# Sample temperature from probe readings just in and just out of contact

I want the surface temperature $T_s$ of a passivation layer on a GaN transistor from two readings of a palladium resistance probe: $T_c$ with the tip just in contact, and $T_{nc}$ with the tip just out of contact. The target is

$$T_s=T_c+\frac{G_p}{G_{ts}}\,(T_c-T_{nc}),$$

together with a precise meaning for $G_p$ and $G_{ts}$.

## Premises and conventions

The coordinate $x$ runs along the cantilever from the tip, $x=0$, to the base, $x=L$. Both readings are steady-state readings. I count the heat flow $Q$ through the solid contact as positive when it enters the tip.

1. **Thermometer.** The palladium resistor sits at the tip and is isothermal at $T(0)$. Its resistance is $R=R_0[1+\alpha(T(0)-T_0)]$, so the reading is $T(0)=T_0+(R/R_0-1)/\alpha$.
2. **Heating by the sensing current.** The current $I$ is the same in both states. The Joule power in the tip is then $P=P_0[1+\alpha(T(0)-T_0)]$ with $P_0=I^2R_0$.
3. **Cantilever.** It has a constant product $\kappa$ of thermal conductivity and cross-section, and a constant side conductance $g>0$ per unit length to surroundings at $T_a(x)$. Its leads may release a power $p(x)$ per unit length. The base is held at $T_b$.
4. **Gas gap at the tip.** The tip exchanges heat with gas and nearby surfaces at temperature $T_g$ through a conductance $G_g$.
5. **Small step.** Between just out and just in contact, $T_a$, $p$, $T_b$, $T_g$, $g$ and $G_g$ stay the same. The solid contact is the one thing added.
6. **Sample.** $T_s$ is the surface temperature at the contact spot when no heat flows through the solid contact. A flow $Q$ out of the sample lowers the spot to $T_s-QR_s$, where $R_s$ is the spreading resistance of the layers beneath.

## Step 1: the contact conductance

Let $G_c$ be the conductance of the interface between the tip and the spot. Then

$$Q=G_c\,(T_s-QR_s-T_c).$$

I divide by $G_c$ and collect the terms in $Q$:

$$Q\left(\frac{1}{G_c}+R_s\right)=T_s-T_c .$$

Hence

$$Q=G_{ts}(T_s-T_c),\qquad \frac{1}{G_{ts}}=\frac{1}{G_c}+R_s. \tag{1}$$

So $G_{ts}$ connects the tip to the undisturbed surface temperature, and it contains the spreading resistance as well as the interface.

## Step 2: subtract the two states of the probe

In either state, the heat balance of a cantilever element is

$$\kappa T''-g\,(T-T_a)+p=0,\qquad T(L)=T_b .$$

At the tip, the heat conducted into the cantilever equals the heat supplied:

$$-\kappa T'(0)=P_0[1+\alpha(T(0)-T_0)]+G_g(T_g-T(0))+Q,$$

with $Q=0$ out of contact.

I now take the difference $u(x)=T_{\rm in}(x)-T_{\rm out}(x)$. By premise 5 the terms in $T_a$, $p$, $T_b$, $T_g$ and the constant part of the Joule power cancel. What remains is

$$u''=\beta^2u,\qquad \beta=\sqrt{g/\kappa},\qquad u(L)=0, \tag{2}$$

$$-\kappa u'(0)=(P_0\alpha-G_g)\,u(0)+Q. \tag{3}$$

Neither the base temperature nor the self-heating offset has to be known.

## Step 3: the probe conductance

The solutions of (2) that vanish at the base are

$$u(x)=C\sinh[\beta(L-x)].$$

At the tip, $u(0)=C\sinh\beta L$ and $-\kappa u'(0)=\kappa\beta C\cosh\beta L$, so

$$-\kappa u'(0)=\kappa\beta\coth(\beta L)\,u(0).$$

I insert this in (3) and solve for $Q$:

$$Q=G_p\,u(0),\qquad G_p=\kappa\beta\coth(\beta L)+G_g-P_0\alpha . \tag{4}$$

I take $G_p>0$ as a further premise. The three terms are:

- conduction along the cantilever with its side loss, which tends to $\kappa/L$ as $g\to0$;
- exchange through the gas gap at the tip;
- the change of Joule power with temperature at constant current, which lowers $G_p$ when $\alpha>0$.

Thus $G_p$ is the conductance seen by heat injected at the tip with the solid contact open. It equals the plain conductance $\kappa/L$ to the base when side loss, gas gap and Joule feedback are all absent.

## Step 4: the sample temperature

The readings are tip temperatures, so $u(0)=T_c-T_{nc}$. Equations (1) and (4) describe the same heat flow:

$$G_{ts}(T_s-T_c)=G_p(T_c-T_{nc}).$$

Division by $G_{ts}$ gives the result:

$$\boxed{T_s=T_c+r\,(T_c-T_{nc}),\qquad r=\frac{G_p}{G_{ts}}} \tag{5}$$

Since $r>0$, an upward jump on contact means that the sample is hotter than the tip, and a downward jump means that it is colder.

**Null condition.** If $T_c=T_{nc}$, equation (5) gives $T_s=T_c$ whatever the finite value of $r$. Conversely, if $T_s=T_c$, then $r(T_c-T_{nc})=0$ and the jump vanishes. At the null $Q=0$, so the spot is undisturbed too.

## Step 5: eliminating the ratio

I can find $r$ from the readings themselves. I take two pairs at different base temperatures, with the current, the contact and $T_s$ unchanged, so that $r$ is the same for both. With $D_i=T_{c,i}-T_{nc,i}$, equation (5) reads

$$T_{c,1}=T_s-rD_1,\qquad T_{c,2}=T_s-rD_2 .$$

For $D_1\neq D_2$, subtraction gives $r$. Multiplying the first equation by $D_2$ and the second by $D_1$, then subtracting, gives $T_s$:

$$r=\frac{T_{c,1}-T_{c,2}}{D_2-D_1},\qquad T_s=\frac{T_{c,1}D_2-T_{c,2}D_1}{D_2-D_1}. \tag{6}$$

Plotted against the jump $D$, the in-contact reading is a straight line of slope $-r$, and its intercept at $D=0$ is the sample temperature.

## Step 6: how reading errors enter

I write (5) as $T_s=(1+r)T_c-rT_{nc}$. An offset $\delta$ common to both readings shifts $T_s$ by $(1+r)\delta-r\delta=\delta$. An error $\delta$ in $T_{nc}$ alone shifts it by $-r\delta$. The ratio $r$ therefore multiplies an error in the jump, but not a common offset.

## Numerical illustration: a probe on GaN transistor passivation

I use a model probe and a model passivation stack. All parameters in this table are assumed:

| Parameter | Assumed value |
|---|---|
| Cantilever product $\kappa$ | 1.5 × 10⁻¹⁰ W m/K |
| Cantilever length $L$ | 0.15 mm |
| Side conductance $g$ | 0.02 W/(m K) |
| Tip gas conductance $G_g$ | 5 × 10⁻⁷ W/K |
| Joule power $P_0$ | 7.5 × 10⁻⁵ W |
| Resistor coefficient $\alpha$ | 0.001 K$^{-1}$ |
| Interface conductance $G_c$ | 2 × 10⁻⁷ W/K |
| Spreading resistance $R_s$ | 5 × 10⁶ K/W |

The made-up readings are $T_{nc}=$ 360 K and $T_c=$ 362 K.

First, the probe. The product $\beta L$ is 1.73, and the cantilever term $\kappa\beta\coth(\beta L)$ is 1.84 × 10⁻⁶ W/K. The Joule term $P_0\alpha$ is 7.50 × 10⁻⁸ W/K. Equation (4) then gives $G_p=$ 2.27 × 10⁻⁶ W/K, which is positive as required.

Next, the contact. Equation (1) gives $G_{ts}=$ 1.00 × 10⁻⁷ W/K, so $r=$ 22.7.

The jump of 2 K corresponds to a heat flow of 4.54 × 10⁻⁶ W into the tip. Equation (5) gives

$T_s=$ **407.4 K**.

The tip in contact is thus 45.4 K below the undisturbed surface. The heat flow cools the spot itself by $QR_s=$ 22.7 K, and the rest of the difference falls across the interface. An error of +1 K in $T_{nc}$ alone would change the inferred $T_s$ by −22.7 K, whereas an offset of +1 K common to both readings would change it by +1 K. These values belong to the assumed model probe and stack.

The in-contact reading $T_c$ is plotted against the jump $D=T_c-T_{nc}$ for a surface temperature held at $T_s=$ 407.4 K, with the model ratio $r=$ 22.7 and with half and twice that ratio. The lines differ in slope, but all meet at $T_s$ where the jump vanishes, so the null reading does not depend on $r$. The point marks the made-up readings, which lie well away from the null.

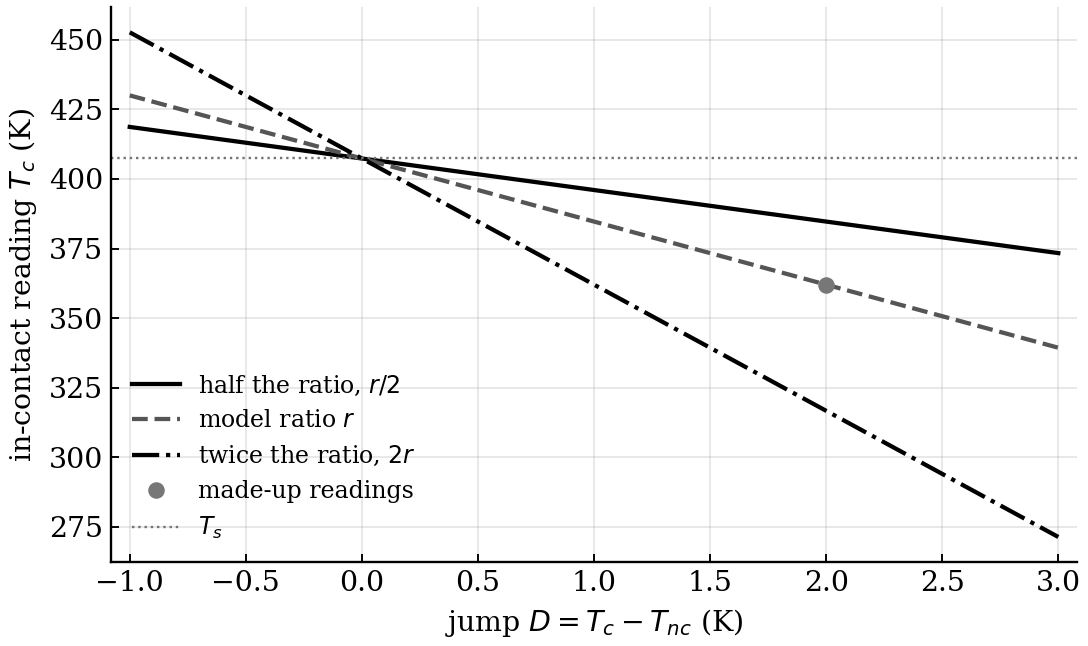

